\section{Spin temperature under rapid spin exchange: a six-level atom}

An electron spin $S=1/2$ coupled to a nuclear spin $I=1$ is the smallest electron--nucleus system with both a vector and a tensor nuclear polarisation. We solve it as a model of atomic deuterium pumped by potassium, and then extend the result to any $I$.

\subsection*{The model}

Spin operators are dimensionless, $\mathbf F=\mathbf I+\mathbf S$, and the field $B$ points along $z$. With a hyperfine constant $A>0$ and no nuclear Zeeman term, the Hamiltonian is
\begin{equation}
H=A\,\mathbf I\cdot\mathbf S+\Delta S_z,\qquad \Delta=|g_e|\mu_B B,\qquad x=\frac{2\Delta}{3A}.
\end{equation}
The gas is uniform, and its one-atom density matrix $\rho$ commutes with $F_z$. The nuclear density matrix $\sigma=\mathrm{Tr}_S\,\rho$ is then diagonal, with populations $n_m$. The electron polarisation is $P=2\langle S_z\rangle$; the nuclear vector and tensor polarisations are $P_z=n_1-n_{-1}$ and $P_{zz}=1-3n_0$.

Collisions are instantaneous and involve uncorrelated partners. Each leaves $\sigma$ unchanged and replaces the electron by one in the state $e_p=\frac12+pS_z$, of polarisation $p$. Exchange with another deuterium atom, at the rate $\Gamma_{\rm ex}$, supplies $p=P$. Exchange with potassium, held fully polarised by optical pumping, supplies $p=1$ at the rate $R$. Spin destruction supplies $p=0$ at the rate $\Gamma$. The three rates are positive constants. Since $e_p$ is linear in $p$, they combine into one process of rate $W$, with
\begin{equation}
W=\Gamma_{\rm ex}+\Lambda,\qquad \Lambda=R+\Gamma,\qquad p=\frac{\Gamma_{\rm ex}P+R}{W}.
\label{eq:st-p}
\end{equation}

The Hamiltonian conserves $F_z$. The states $|{\uparrow},1\rangle$ and $|{\downarrow},-1\rangle$ are eigenstates. The other four form the doublets $\{|{\uparrow},0\rangle,|{\downarrow},1\rangle\}$ and $\{|{\uparrow},-1\rangle,|{\downarrow},0\rangle\}$, labelled $\pm$ after $F_z=\pm\frac12$, in which
\begin{equation}
H_\pm=-\frac A4+\frac12\begin{pmatrix}\Delta\pm A/2&\sqrt2\,A\\ \sqrt2\,A&-\Delta\mp A/2\end{pmatrix}.
\label{eq:st-block}
\end{equation}
Their splittings are $\hbar\Omega_\pm=\frac32A\sqrt{1\pm2x/3+x^2}$. An atom prepared in one product state of a doublet is later found in the other with probability $2(A/\hbar\Omega_\pm)^2\sin^2(\Omega_\pm t/2)$. The time average of this flip-flop probability is
\begin{equation}
w_\pm=\left(\frac{A}{\hbar\Omega_\pm}\right)^2=\frac{4}{9\pm6x+9x^2}.
\label{eq:st-w}
\end{equation}
We work in the secular limit $W\ll\Omega_\pm$, in which coherences between energy eigenstates average out between collisions. If $\mathcal D$ denotes the map that deletes them, the master equation is
\begin{equation}
\dot\rho=W\left[\mathcal D(\sigma\otimes e_p)-\rho\right].
\label{eq:st-master}
\end{equation}

\subsection*{Closed rate equations}

After a collision the states $|{\uparrow},m\rangle$ and $|{\downarrow},m\rangle$ have populations $\frac12(1\pm p)n_m$. Within each doublet $\mathcal D$ transfers the fraction $w_\pm$ of either population to the other state. The net currents up the nuclear ladder, $0\to1$ and $-1\to0$, are therefore
\begin{equation}
\begin{aligned}
J_+&=\tfrac12Ww_+\left[(1+p)n_0-(1-p)n_1\right],\\
J_-&=\tfrac12Ww_-\left[(1+p)n_{-1}-(1-p)n_0\right].
\end{aligned}
\label{eq:st-J}
\end{equation}
Every upward step turns one electron down, and $W(p-P)=R-\Lambda P$. With $n_0=1-n_1-n_{-1}$, Eq.~\eqref{eq:st-master} gives three closed equations,
\begin{equation}
\dot n_1=J_+,\qquad \dot n_{-1}=-J_-,\qquad \dot P=R-\Lambda P-2(J_++J_-).
\label{eq:st-rates}
\end{equation}
The currents cancel in the total angular momentum $\langle F_z\rangle=P/2+P_z$:
\begin{equation}
2\,\frac{d\langle F_z\rangle}{dt}=R-\Lambda P.
\label{eq:st-balance}
\end{equation}

\subsection*{The stationary state}

Stationarity in Eq.~\eqref{eq:st-rates} requires $J_+=J_-=0$ and
\begin{equation}
P=P_\infty=\frac{R}{R+\Gamma},
\label{eq:st-Pinf}
\end{equation}
so that $p=P$ by Eq.~\eqref{eq:st-p}. Vanishing currents give $n_1/n_0=n_0/n_{-1}=(1+P)/(1-P)\equiv e^\beta$. Hence $\sigma\propto e^{\beta I_z}$ and $e_P\propto e^{\beta S_z}$ share one dimensionless inverse spin temperature $\beta$. Their product commutes with $H$ and is unchanged by $\mathcal D$, so the stationary solution of Eq.~\eqref{eq:st-master} is
\begin{equation}
\rho=\frac{e^{\beta F_z}}{\mathrm{Tr}\,e^{\beta F_z}},\qquad P=\tanh\frac\beta2.
\label{eq:st-state}
\end{equation}
The nuclear populations are $n_{\pm1}=(1\pm P)^2/(3+P^2)$ and $n_0=(1-P^2)/(3+P^2)$. They give
\begin{equation}
P_z=\frac{4P}{3+P^2},\qquad P_{zz}=\frac{4P^2}{3+P^2},\qquad
q(P)\equiv\frac{\langle F_z\rangle}{\langle S_z\rangle}=\frac{11+P^2}{3+P^2}.
\label{eq:st-D}
\end{equation}
The stationary state depends on neither $B$ nor $\Gamma_{\rm ex}$.

The ratio $q$ is the slowing-down factor. Integrating Eq.~\eqref{eq:st-balance} from the unpolarised state to the stationary state gives the mean build-up time of the electron polarisation,
\begin{equation}
\tau_e\equiv\int_0^\infty\left(1-\frac{P}{P_\infty}\right)dt=\frac{q(P_\infty)}{\Lambda},
\label{eq:st-taue}
\end{equation}
which is $q$ times the value $1/\Lambda$ for an electron without a nuclear spin.

\subsection*{Rapid exchange}

To isolate the effect of exchange, set $\Lambda=0$, so that $p=P$ and $\langle F_z\rangle$ is conserved. The sum of the nuclear and electronic entropies,
\begin{equation}
\Sigma=-\sum_m n_m\ln n_m-\sum_\pm\frac{1\pm P}{2}\ln\frac{1\pm P}{2},
\end{equation}
changes according to Eq.~\eqref{eq:st-rates} at the rate
\begin{equation}
\dot\Sigma=J_+\ln\frac{(1+P)n_0}{(1-P)n_1}+J_-\ln\frac{(1+P)n_{-1}}{(1-P)n_0}.
\end{equation}
Each term is a positive multiple of an expression $(a-b)\ln(a/b)\ge0$. The bounded function $\Sigma$ thus grows until both currents vanish: exchange drives the gas to the state \eqref{eq:st-state}, with $\beta$ fixed by $\langle F_z\rangle$.

The rates of this equilibration scale as $\Gamma_{\rm ex}w_\pm$, whereas $\langle F_z\rangle$ changes on the scale set by $\Lambda$. In the rapid-exchange limit, $\Gamma_{\rm ex}w_\pm\gg\Lambda$, the form \eqref{eq:st-state} therefore holds throughout the build-up. Substituting $2\langle F_z\rangle=qP$ in Eq.~\eqref{eq:st-balance} leaves a single equation,
\begin{equation}
\tilde q(P)\,\dot P=\Lambda(P_\infty-P),\qquad
\tilde q=\frac{d(qP)}{dP}=1+\frac{8(3-P^2)}{(3+P^2)^2}.
\label{eq:st-rapid}
\end{equation}
Small departures from $P_\infty$ decay with the time constant $\tilde q(P_\infty)/\Lambda$. At $P=0$ the two factors coincide, $q=\tilde q=11/3$.

For $P_\infty\ll1$ the approach to this limit can be found in closed form. To first order in the polarisation, $J_\pm=\frac12Ww_\pm(2p/3-d_\pm)$, where $d_+=n_1-n_0$ and $d_-=n_0-n_{-1}$. During the build-up each current transports the population $2P_\infty/3$. With the notation $\overline X=\int_0^\infty[X(\infty)-X(t)]\,dt$, integration of the currents gives
\begin{equation}
\overline{d_\pm}=\frac23\,\overline p+\frac{4P_\infty}{3Ww_\pm},\qquad
\overline p=\frac{\Gamma_{\rm ex}}{W}P_\infty\tau_e .
\end{equation}
The vector polarisation $P_z=d_++d_-$ tends to $4P_\infty/3$. Using $1/w_++1/w_-=\frac92(1+x^2)$ and $\Lambda\tau_e=11/3$, we obtain its mean build-up time,
\begin{equation}
\tau_n\equiv\frac{\overline{P_z}}{P_z(\infty)}=\tau_e+\frac{5+27x^2}{6W}.
\label{eq:st-lag}
\end{equation}
The nucleus lags behind the electron by a time that grows quadratically with the field and falls as $1/W$.

\subsection*{Comparison with general nuclear spin}

For any $I$ there are $2I$ doublets, with $F_z=M$. In Eq.~\eqref{eq:st-block}, $\Delta\pm A/2$ becomes $\Delta+AM$, and $\sqrt2\,A$ becomes $A\sqrt{(I+\frac12)^2-M^2}$, which is nonzero in every doublet. Every link of the nuclear ladder thus carries a current of the form \eqref{eq:st-J} with a positive flip-flop probability. The entropy argument and Eqs.~\eqref{eq:st-balance}, \eqref{eq:st-Pinf}, \eqref{eq:st-state} and \eqref{eq:st-taue} carry over unchanged. Differentiating the logarithm of $\sum_m e^{\beta m}=\sinh[(I+\frac12)\beta]/\sinh(\beta/2)$ gives
\begin{equation}
2\langle I_z\rangle=(2I+1)\coth\left[(I+\tfrac12)\beta\right]-\coth\frac\beta2,\qquad
q=1+\frac{2\langle I_z\rangle}{P}.
\end{equation}
At low polarisation $\beta\simeq2P$ and $\langle I_z\rangle\simeq\beta I(I+1)/3$, so that
\begin{equation}
q(0)=1+\frac43I(I+1).
\end{equation}
For $I=1$ this is the $11/3$ of the six-level model. For $I=1/2$, the model of hydrogen, the nuclear polarisation $2\langle I_z\rangle$ equals $P$ and $q=2$. For $I=3/2$, $q=(6+2P^2)/(1+P^2)$.

\subsection*{Numbers}

Take $B=0.1$~T, with the assumed model parameters $A/h=220$~MHz, $R=0.4\ \mathrm{ms}^{-1}$ and $\Gamma=0.1\ \mathrm{ms}^{-1}$. Then $x=8.49$, $w_+=0.00564$ and $w_-=0.00659$. The model reaches $P_\infty=0.800$, or $\beta=2.20$, with $P_z=0.879$ and $P_{zz}=0.703$. The slowing-down factor is $q=3.20$, giving $\tau_e=6.40$~ms. In the rapid-exchange limit the final approach has the time constant $\tilde q/\Lambda=4.85$~ms.

The table uses three assumed exchange rates, for which $W/\Omega_-$ is at most $5.9 \times 10^{-4}$. The time $\tau_s$ is the reciprocal of the smallest decay rate of Eqs.~\eqref{eq:st-rates}, linearised about the stationary state. The last column follows from Eq.~\eqref{eq:st-lag} for weak pumping at the same $\Lambda$.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Gamma_{\rm ex}$ (ms$^{-1}$) & $\Gamma_{\rm ex}w_+/\Lambda$ & $\Lambda\tau_s$ at $P_\infty=0.800$ & $\tau_n/\tau_e$ at $P_\infty\to0$\\
\hline
$100$ & $1.13$ & $3.213$ & $1.441$\\
$1000$ & $11.3$ & $2.493$ & $1.044$\\
$10000$ & $113$ & $2.432$ & $1.004$\\
rapid limit & $\infty$ & $\tilde q=2.425$ & $1$\\
\hline
\end{tabular}
\end{center}

In the first row $\Gamma_{\rm ex}$ is $200$ times $\Lambda$, yet $\Gamma_{\rm ex}w_+/\Lambda$ is of order one, and both time ratios exceed their limiting values by more than a quarter. In the third row they agree with the spin-temperature description of Eq.~\eqref{eq:st-rapid} to better than one per cent.

Both time ratios settle to one only well beyond $\Gamma_{\rm ex}w_+=\Lambda$, which the figure marks at $\Gamma_{\rm ex}=89\ \mathrm{ms}^{-1}$. The curves show $\Lambda\tau_s/\tilde q$ at $P_\infty=0.800$ and $\tau_n/\tau_e$ at $P_\infty\to0$ against the exchange rate, for $B=0.1$~T and $\Lambda=0.5\ \mathrm{ms}^{-1}$. For strong and weak pumping alike, the excess over the rapid limit falls roughly as $1/\Gamma_{\rm ex}$.

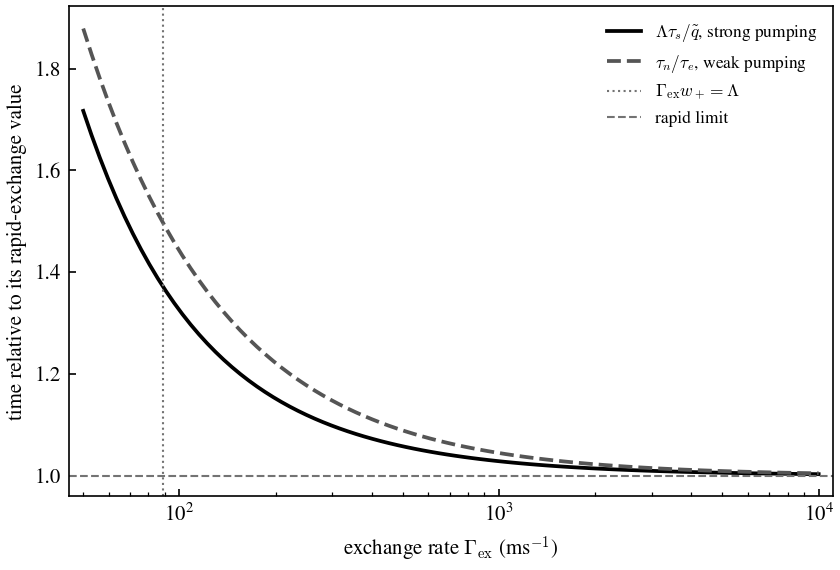

